Weibull conversion between three-point and four-point die strengths

Two sets of equal dies are broken in bending, one set under a single central roller and the other under two inner rollers. The four-point set breaks at a lower peak stress, because more of its surface is highly stressed. This guide derives the conversion factor between the two strengths. At each line marked PREDICT, write down your own answer before reading on.

1. Premises and conventions

Geometry. Each die is a flat beam of width b and thickness t. It rests on two outer rollers a distance L apart, and its ends overhang them freely. The coordinate x runs along the die from the left outer roller, so the right one is at x = L. In three-point bending one roller presses at x = L/2. In four-point bending two rollers press at x = L/4 and x = 3L/4, so the inner span is L/2. F is the total force applied from above, shared equally by the two inner rollers in the four-point case.

Mechanics. Deflections are small enough for the moments to be taken on the undeformed die. The rollers are frictionless, the weight of the die is left out, and so are the local contact stresses under the rollers. The bending stress acts along the die, is uniform across the width and varies linearly through the thickness, with zero at mid-thickness. Tension counts as positive.

Flaws. Fracture starts from flaws on the tensile face. Flaws on the side faces, on the compressed face and in the interior are excluded. For coarse-ground dies, the ground face is the tensile face in both tests, and the grinding marks make the same angle with the die axis. A flaw breaks the die as soon as the local stress reaches the strength of that flaw, with no dependence on time. The first flaw to do so breaks the whole die.

Statistics. Flaws in separate patches of surface are independent. A small patch of area δA contains a flaw of strength below σ with probability n(σ) δA, up to terms that vanish faster than δA. The function n is the same everywhere on the face and for both sets of dies:

n(σ) = (1/A₀)(σ/σ₀)^m for σ > 0, and n = 0 otherwise.   (1)

Here m > 0 is the Weibull modulus, A₀ is a reference area and σ₀ is a reference stress.

The peak stress σ_p is the largest tensile stress in the die at a given force. The characteristic peak stress is the value of σ_p at which the failure probability is 1 − 1/e, or 63.2 percent. It is called σ₃ for the three-point set and σ₄ for the four-point set.

2. From force to surface stress

PREDICT: for the same force F, which test has the larger peak bending moment, and by what factor?

By symmetry each outer roller carries F/2. To the left of the first pressing roller, the moment at x is therefore

M(x) = F x/2.

In three-point bending this holds up to the centre, where

M = F L/4.

In four-point bending it holds up to x = L/4. Beyond that point the inner roller contributes an opposite moment:

M(x) = F x/2 − (F/2)(x − L/4) = F L/8 for L/4 ≤ x ≤ 3L/4.

The moment is constant between the inner rollers. The three-point peak moment is twice the four-point one at equal force.

Next, relate moment to stress. Let z be the distance from mid-thickness and σ the stress at the tensile face, z = t/2. The linear profile is σ·2z/t, and its moment is

M = ∫ (σ·2z/t) z b dz, from z = −t/2 to t/2
  = (2σb/t)(t³/12)
  = σ b t²/6.

Hence σ = 6M/(b t²), and the peak stresses are

three-point: σ_p = 3FL/(2bt²),   (2)
four-point: σ_p = 3FL/(4bt²).   (3)

No elastic constant appears, because the moments follow from equilibrium and the stress profile is a premise.

The surface stress is proportional to M. Write it as σ(x) = σ_p g(x), where g is a shape function between 0 and 1. On the left half of the die:

three-point: g = 2x/L for 0 ≤ x ≤ L/2;
four-point: g = 4x/L for 0 ≤ x ≤ L/4, and g = 1 for L/4 ≤ x ≤ L/2.

The right half is the mirror image. The overhanging ends carry no moment, so g = 0 there.

3. From flaws to failure probability

Divide the tensile face into small patches δA_i with local stresses σ_i. All local stresses rise in proportion as the force rises. The die has therefore survived up to peak stress σ_p if no patch contains a flaw weaker than its present local stress.

PREDICT: are the survival probabilities of the patches added or multiplied?

They are multiplied, because the patches are independent and all of them must survive:

S = Π (1 − n(σ_i) δA_i).

Take the logarithm. For small patches ln(1 − n δA) tends to −n δA, so the sum becomes an integral as the division is refined:

ln S = −∫ n(σ) dA.

The failure probability is P = 1 − S. Insert (1) and σ = σ_p g:

P = 1 − exp[−(1/A₀) ∫ (σ_p g/σ₀)^m dA].

The factor (σ_p/σ₀)^m does not depend on position and leaves the integral. What remains has the dimension of an area:

A_eff = ∫ g^m dA,   (4)
P = 1 − exp[−(A_eff/A₀)(σ_p/σ₀)^m].   (5)

A_eff is the effective tested area. A face of area A_eff under the uniform stress σ_p would have the same failure probability as the bent die.

4. The effective area in three-point bending

PREDICT: does a larger m raise or lower the effective area?

Since g lies between 0 and 1, raising it to a higher power makes it smaller wherever 0 < g < 1. The effective area must fall. The integral gives the amount. The two halves are equal and the width contributes b:

A₃ = 2b ∫ (2x/L)^m dx, from x = 0 to L/2.

Substitute u = 2x/L, so that dx = (L/2) du and u runs from 0 to 1:

A₃ = 2b (L/2) ∫ u^m du = bL/(m + 1).   (6)

5. The effective area in four-point bending

PREDICT: the face now has a flat region and two ramps. What does the flat region contribute, before any integration?

There g = 1, so it contributes its full area, bL/2. Each ramp has length L/4. With u = 4x/L and dx = (L/4) du, one ramp contributes

b ∫ (4x/L)^m dx = b (L/4) ∫ u^m du = bL/[4(m + 1)].

Add the flat region and both ramps:

A₄ = bL/2 + 2·bL/[4(m + 1)]
   = (bL/2)[1 + 1/(m + 1)]
   = bL(m + 2)/[2(m + 1)].   (7)

A check with a general inner span s places both results in one formula. Each ramp has length (L − s)/2, and the average of u^m over a ramp is 1/(m + 1). Therefore

A_eff = b s + b(L − s)/(m + 1) = bL(1 + ms/L)/(m + 1).

Setting s = 0 merges the inner rollers and returns (6). Setting s = L/2 returns (7).

6. The conversion

At the characteristic peak stress P = 1 − 1/e, so the exponent in (5) has magnitude 1:

(A₃/A₀)(σ₃/σ₀)^m = 1,
(A₄/A₀)(σ₄/σ₀)^m = 1.

PREDICT: divide one condition by the other. Which effective area ends up in the numerator of σ₃/σ₄?

Equating the left sides cancels A₀ and σ₀:

A₃ σ₃^m = A₄ σ₄^m,

so that

σ₃/σ₄ = (A₄/A₃)^(1/m).

The four-point area is in the numerator. From (6) and (7),

A₄/A₃ = {bL(m + 2)/[2(m + 1)]} · {(m + 1)/(bL)} = (m + 2)/2.

The width, the span and the factor m + 1 all cancel. The result is

σ₃/σ₄ = ((m + 2)/2)^(1/m).   (8)

To convert a three-point strength into a four-point strength, divide by the right side of (8). To convert the other way, multiply by it.

7. What the result implies

Call the ratio in (8) r.

Other measures of strength. Solving (5) for the peak stress at a chosen failure probability P, with 0 < P < 1, gives

σ_p = σ_c [−ln(1 − P)]^(1/m),

where σ_c is the characteristic peak stress of the set. The bracket is the same for both tests, so the ratio of medians, or of any other equal-probability stresses, is also r. The mean is the integral of the survival probability over stress:

mean = ∫ exp[−(σ/σ_c)^m] dσ, from 0 to ∞, = σ_c Γ(1 + 1/m).

The gamma function again cancels between the sets, so the means have the ratio r too.

PREDICT: as m grows, the flaw strengths become more alike. Should r rise or fall?

Take the logarithm of (8) and write it as an integral:

ln r = (1/m) ln(1 + m/2) = ∫ dy/(1 + my), from y = 0 to 1/2.

For every y > 0 the integrand falls as m rises, so r falls. As m tends to 0, ln r tends to 1/2. As m tends to infinity, ln r tends to 0. For every finite m > 0, therefore,

1 < r < √e.

The three-point strength is the larger one, and the two approach each other when the flaw strengths become uniform.

Breaking forces. Let F₃ and F₄ be the total forces at the characteristic peak stresses. From (2) and (3),

F₃ = 2bt²σ₃/(3L),
F₄ = 4bt²σ₄/(3L),

and hence

F₃/F₄ = r/2.   (9)

Because r < √e < 2, the three-point set has the lower characteristic force even though it has the higher characteristic stress. The doubled moment per unit force outweighs the smaller effective area.

Three-point and four-point values are compared in the figure through the ratios σ₃/σ₄ and F₃/F₄, plotted against m for equal dies with the same outer span L and an inner span of L/2. The stress ratio stays above 1 and the force ratio below 1 over the whole range shown. Both fall as m grows, so the characteristic stresses draw together while the characteristic forces move further apart in ratio.

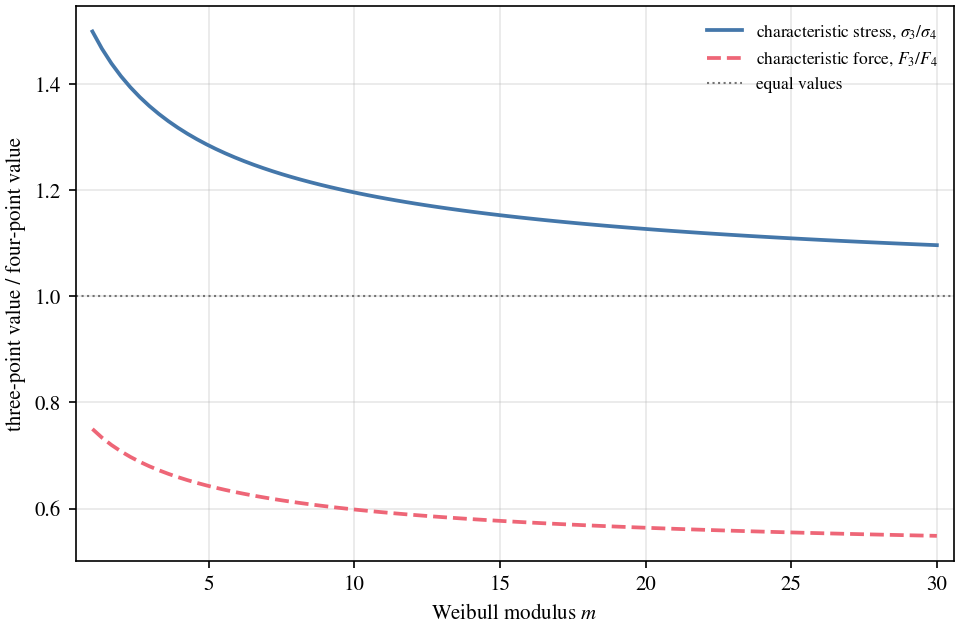

Where the fracture starts. Raise the peak stress by a small amount dσ_p. By (1), the expected number of flaws that become critical in a patch dA is

(∂n/∂σ_p) dσ_p dA = (m/σ_p) n dσ_p dA,

which is proportional to g^m dA. Given that the die breaks in this step, its origin therefore lies in dA with probability g^m dA/A_eff. For the flat region of the four-point die this gives

(bL/2)/A₄ = (m + 1)/(m + 2).   (10)

The remaining fraction, 1/(m + 2), starts on the two ramps.

Using the wrong strength. Suppose three-point dies are loaded to the unconverted value σ₄. By (5) and (8), the fraction broken is

P = 1 − exp[−(σ₄/σ₃)^m] = 1 − exp[−2/(m + 2)].   (11)

8. Numerical illustration: coarse-ground silicon dies

Take a model set of coarse-ground silicon dies with an assumed Weibull modulus m = 8. The dies have width b = 5 mm and thickness t = 0.2 mm, and the outer span is L = 10 mm. In this constructed example the four-point test gives a characteristic force F₄ = 6 N. The task is to find the characteristic strength and force for the three-point test.

Step 1. Convert the force to stress with (3):

σ₄ = 3F₄L/(4bt²) = 225 MPa.

Step 2. Find the effective areas with (6) and (7):

A₃ = 5.56 mm²,
A₄ = 27.8 mm².

Their ratio is (m + 2)/2 = 5.0.

PREDICT: must the strength differ by this same factor?

No. Equation (8) takes the m-th root of the area ratio.

Step 3. Convert the strength:

r = ((m + 2)/2)^(1/m) = 1.223,
σ₃ = r σ₄ = 275 MPa.

Step 4. Convert back to force with (2):

F₃ = 2bt²σ₃/(3L) = 3.67 N.

This agrees with (9), which gives F₃/F₄ = r/2 = 0.611.

Step 5. Interpret the two tests. By (10), 90 percent of the four-point fractures start between the inner rollers. By (11), loading the three-point set to the unconverted σ₄ breaks 18.1 percent of it, in place of the 63.2 percent that defines a characteristic strength.

For this model set, a three-point characteristic strength of 275 MPa and a four-point characteristic strength of 225 MPa describe the same population of surface flaws.